\section*{Two sources, two detectors, one flux}

Two electrons from independent sources can reveal a magnetic flux through their joint arrivals, even though every mean current is independent of it. The derivation below pauses at several points. Cover the lines that follow each question and commit to an answer first.

\subsection*{1. Premises and conventions}

The model interferometer works at filling factor 1, with one spin-polarised chiral edge channel per edge. Electrons are non-interacting and phase coherent.

\begin{itemize}
\item Splitter $C$ has inputs $S_1$ and $G_1$; splitter $D$ has inputs $S_2$ and $G_2$. Each sends one output to splitter $A$ and one to splitter $B$.
\item $A$ feeds detector contacts $A_+$ and $A_-$; $B$ feeds $B_+$ and $B_-$. No path leads from a detector contact to any detector.
\item All contacts are independent equilibrium reservoirs at temperature $T$. The electrochemical potential of $S_1$ and $S_2$ is raised by $eV>0$ above that of all other contacts. The Fermi functions are $f_V(E)$ and $f_0(E)$.
\item Here $e>0$, and a detector current is $e$ times the net rate of electron arrival.
\item Scattering amplitudes are independent of energy where $f_V$ and $f_0$ differ, and energy integrals extend over the whole real axis.
\end{itemize}

Every splitter is half-transmitting, with the matrix
\begin{equation}
u=\frac{1}{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix}.
\end{equation}
Its columns are the inputs, ordered $(S_1,G_1)$ at $C$, $(S_2,G_2)$ at $D$, and (from $C$, from $D$) at $A$ and $B$. Its rows are the outputs, ordered (to $A$, to $B$) at $C$ and $D$, and $(+,-)$ at $A$ and $B$.

An electron of charge $-e$ travelling from $X$ to $Y$ acquires the phase
\begin{equation}
\varphi_{XY}=\chi_{XY}-\frac{e}{\hbar}\int_X^Y \mathbf A\cdot d\boldsymbol\ell ,
\end{equation}
where $\chi_{XY}$ is held fixed when the flux changes.

\subsection*{2. The amplitudes and the mean current}

Multiply the splitter entries and the arm phase along each path. With $\sigma,\tau=\pm1$ labelling the detectors,
\begin{equation}
\begin{aligned}
s_{A_\sigma S_1}&=\tfrac12e^{i\varphi_{CA}}, & s_{A_\sigma S_2}&=\tfrac{\sigma}{2}e^{i\varphi_{DA}},\\
s_{B_\tau S_1}&=\tfrac12e^{i\varphi_{CB}}, & s_{B_\tau S_2}&=\tfrac{\tau}{2}e^{i\varphi_{DB}}.
\end{aligned}
\end{equation}

\textbf{Predict:} does the mean current at $A_+$ depend on the enclosed flux?

It does not. Each input reaches $A_+$ by one path, so its probability is $1/4$ whatever the phase. The two biased and two unbiased inputs give an arriving occupation $(f_V+f_0)/2$. The contact itself emits with occupation $f_0$. The net current at each detector is therefore
\begin{equation}
\langle I\rangle=\frac eh\int dE\,\frac{f_V-f_0}{2}=\frac{e^2V}{2h},
\end{equation}
because $\int(f_V-f_0)\,dE=eV$.

\subsection*{3. From current operators to cross-correlations}

Let $a_\gamma(E)$ annihilate an electron emitted by contact $\gamma$, with
\begin{equation}
\{a_\gamma(E),a_\delta^\dagger(E')\}=\delta_{\gamma\delta}\,\delta(E-E').
\end{equation}
The operator for an electron arriving at detector $\alpha$ is $b_\alpha=\sum_\gamma s_{\alpha\gamma}a_\gamma$, where $\gamma$ runs over $S_1,G_1,S_2,G_2$. The current operator is
\begin{equation}
I_\alpha(t)=\frac eh\iint dE\,dE'\,e^{i(E-E')t/\hbar}
\left[b_\alpha^\dagger(E)b_\alpha(E')-a_\alpha^\dagger(E)a_\alpha(E')\right].
\end{equation}
Define the zero-frequency noise, with $\Delta I=I-\langle I\rangle$, as
\begin{equation}
S_{\alpha\beta}=\int_{-\infty}^{\infty}dt\,
\langle\Delta I_\alpha(t)\Delta I_\beta(0)+\Delta I_\beta(0)\Delta I_\alpha(t)\rangle .
\end{equation}

Take $\alpha$ at $A$ and $\beta$ at $B$. The emission terms $a_\alpha^\dagger a_\alpha$ and $a_\beta^\dagger a_\beta$ come from independent reservoirs and do not enter any $b$, so they drop out of the cross-correlation. For the remaining terms, define
\begin{equation}
P_{\alpha\beta}(E)=\sum_\gamma s_{\alpha\gamma}^*s_{\beta\gamma}f_\gamma(E).
\end{equation}
The two contractions needed in Wick's theorem are
\begin{equation}
\begin{aligned}
\langle b_\alpha^\dagger(E)b_\beta(E')\rangle&=\delta(E-E')P_{\alpha\beta}(E),\\
\langle b_\alpha(E)b_\beta^\dagger(E')\rangle&=-\delta(E-E')P_{\alpha\beta}^*(E).
\end{aligned}
\end{equation}
The second follows from $\langle a_\gamma a_\gamma^\dagger\rangle\propto1-f_\gamma$ and the unitarity relation $\sum_\gamma s_{\alpha\gamma}s_{\beta\gamma}^*=0$.

\textbf{Predict:} what sign will the cross-correlation have?

The product of contractions is $-P_{\alpha\beta}(E)P_{\alpha\beta}^*(E')$. The time integral gives $\int dt\,e^{i(E-E')t/\hbar}=h\,\delta(E-E')$. Both operator orders contribute equally, hence
\begin{equation}
S_{\alpha\beta}=-\frac{2e^2}{h}\int dE\,|P_{\alpha\beta}(E)|^2\le0 .
\end{equation}

\subsection*{4. Where the flux enters}

Subtract $f_0\sum_\gamma s_{\alpha\gamma}^*s_{\beta\gamma}=0$ from $P_{\alpha\beta}$. The unbiased inputs disappear:
\begin{equation}
P_{\alpha\beta}=(f_V-f_0)Q_{\alpha\beta},\qquad
Q_{\alpha\beta}=s_{\alpha S_1}^*s_{\beta S_1}+s_{\alpha S_2}^*s_{\beta S_2}.
\end{equation}
Inserting the amplitudes gives
\begin{equation}
Q_{A_\sigma B_\tau}=\frac14\left[e^{i(\varphi_{CB}-\varphi_{CA})}
+\sigma\tau e^{i(\varphi_{DB}-\varphi_{DA})}\right].
\end{equation}

\textbf{Predict:} which combination of the four arm phases survives in $|Q|^2$?

It is the difference between the two exponents:
\begin{equation}
|Q_{A_\sigma B_\tau}|^2=\frac{1+\sigma\tau\cos\phi}{8},\qquad
\phi=\varphi_{CA}-\varphi_{DA}+\varphi_{DB}-\varphi_{CB}.
\end{equation}
The signs in $\phi$ trace the closed path $C\to A\to D\to B\to C$. Count $\Phi$ positive for the opposite circulation, $C\to B\to D\to A\to C$. Stokes' theorem then gives
\begin{equation}
\phi=\phi_0+\frac{2\pi\Phi}{h/e},\qquad
\phi_0=\chi_{CA}-\chi_{DA}+\chi_{DB}-\chi_{CB}.
\end{equation}
No single electron travels around this loop: an electron from either source covers one arm on its way to a detector. The loop is assembled from the paths of two electrons.

A direct two-particle count confirms this. Put one electron in each source's wave packet and leave the other inputs empty. The antisymmetrised amplitude for arrivals at both $A_\sigma$ and $B_\tau$ gives
\begin{equation}
p_{\sigma\tau}=\left|s_{A_\sigma S_1}s_{B_\tau S_2}-s_{A_\sigma S_2}s_{B_\tau S_1}\right|^2
=\frac{1-\sigma\tau\cos\phi}{8}.
\end{equation}
Each detector has mean occupation $1/2$. The covariance is $p_{\sigma\tau}-1/4=-|Q_{A_\sigma B_\tau}|^2$, in agreement with the operator calculation.

\subsection*{5. The thermal energy window}

What remains is $\mathcal W=\int(f_V-f_0)^2dE$. Expand the square as
\begin{equation}
\begin{aligned}
(f_V-f_0)^2={}&f_V(1-f_0)+f_0(1-f_V)\\
&-f_V(1-f_V)-f_0(1-f_0).
\end{aligned}
\end{equation}
Each of the last two products integrates to $k_BT$, since $f(1-f)=-k_BT\,df/dE$. For the first two, the Fermi functions obey $f_V(1-f_0)=e^{eV/k_BT}f_0(1-f_V)$, while the difference of these products is $f_V-f_0$. Their sum is therefore $(f_V-f_0)\coth(eV/2k_BT)$. Integration yields
\begin{equation}
\mathcal W=eV\coth\!\left(\frac{eV}{2k_BT}\right)-2k_BT .
\end{equation}

\textbf{Predict:} does temperature raise or lower the correlation magnitude at fixed $V$ and $\phi$, compared with $T=0$?

At $T>0$, $0<f_V-f_0<1$, so squaring lowers the integrand and $\mathcal W<eV$. Unless $1+\sigma\tau\cos\phi=0$, the magnitude falls.

\subsection*{6. The result}

Combining the pieces,
\begin{equation}
\boxed{S_{A_\sigma B_\tau}=-\frac{e^2}{4h}
\left[eV\coth\!\left(\frac{eV}{2k_BT}\right)-2k_BT\right]
(1+\sigma\tau\cos\phi)}
\end{equation}
For $T\to0$ and equal detector signs this becomes
\begin{equation}
S_{A_+B_+}=-\frac{e^2}{4h}|eV|\,(1+\cos\phi).
\end{equation}

\textbf{Predict:} what happens if $S_2$ is returned to the unbiased potential?

One term of $Q$ remains, with squared magnitude $1/16$, so $S_{\alpha\beta}=-e^2\mathcal W/(8h)$ without any flux dependence. Adding the two single-source results gives $-e^2\mathcal W/(4h)$. The oscillating part $-\sigma\tau e^2\mathcal W\cos\phi/(4h)$ is the exchange interference between the sources. It also cancels when the correlations of $A_\sigma$ with $B_+$ and $B_-$ are added.

\subsection*{7. Numerical illustration}

Take filling factor 1, a bias of 10~$\mu$V and a temperature of 10~mK. The ratio of bias to thermal energy is $eV/k_BT=$ 11.6, and each detector receives a mean current of 1.94 × 10⁻¹⁰~A.

The thermal factor is $\mathcal W/(eV)=$ 0.828. For detectors $A_+$ and $B_+$ the result gives:

\begin{center}
\begin{tabular}{ll}
$\phi$ & $S_{A_+B_+}$ (A$^2$\,s, equivalently A$^2$/Hz)\\
\hline
$0$ & −2.57 × 10⁻²⁹\\
$\pi/2$ & −1.28 × 10⁻²⁹\\
$\pi$ & $0$
\end{tabular}
\end{center}

At $\phi=0$ the zero-temperature formula would give −3.10 × 10⁻²⁹~A$^2$\,s. Starting from $\phi=0$, a flux change of $h/(2e)$ takes the cross-correlation from its largest magnitude to zero, while the mean currents stay fixed.

The plot below shows $S_{A_+B_+}$, in units of $e^2k_BT/h$, against $eV/k_BT$ for the three phases of the table, with the bias of the example marked. The flux sets how steeply the correlation grows with bias, and at $\phi=\pi$ it vanishes at every bias. For $\phi=0$ the full result starts flat and then runs parallel to the zero-temperature line, because $\mathcal W$ approaches $eV-2k_BT$ at large bias.

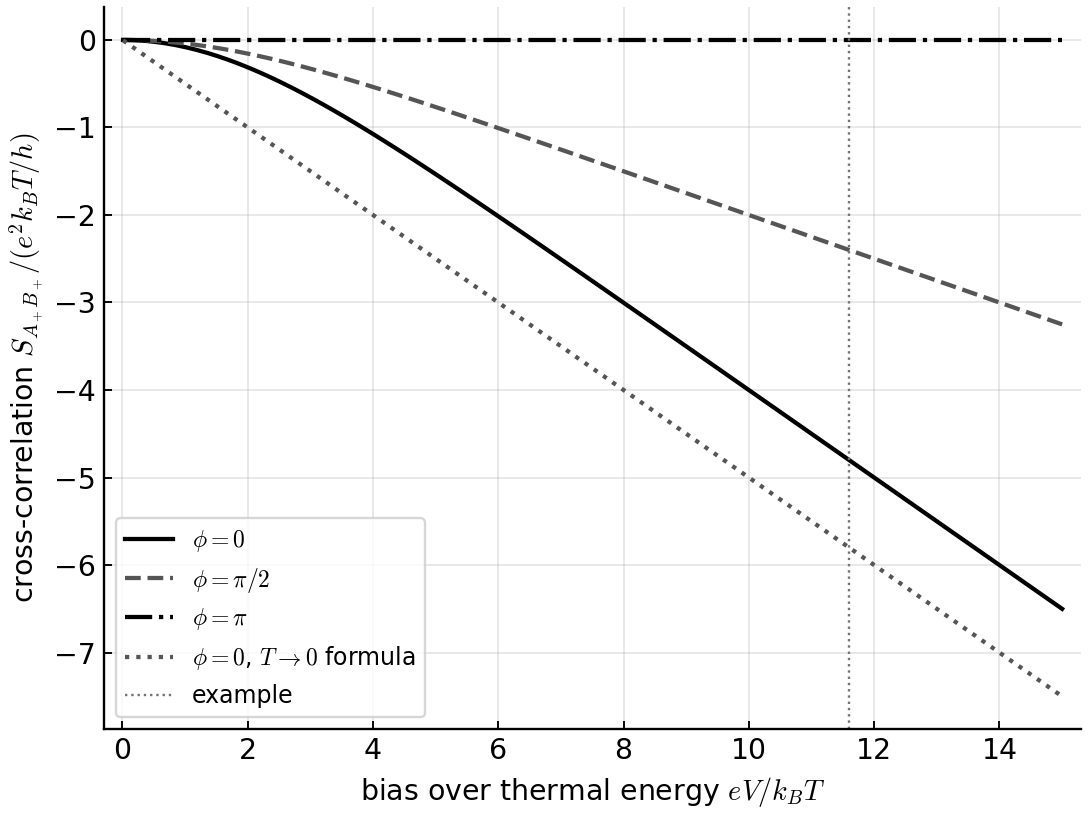

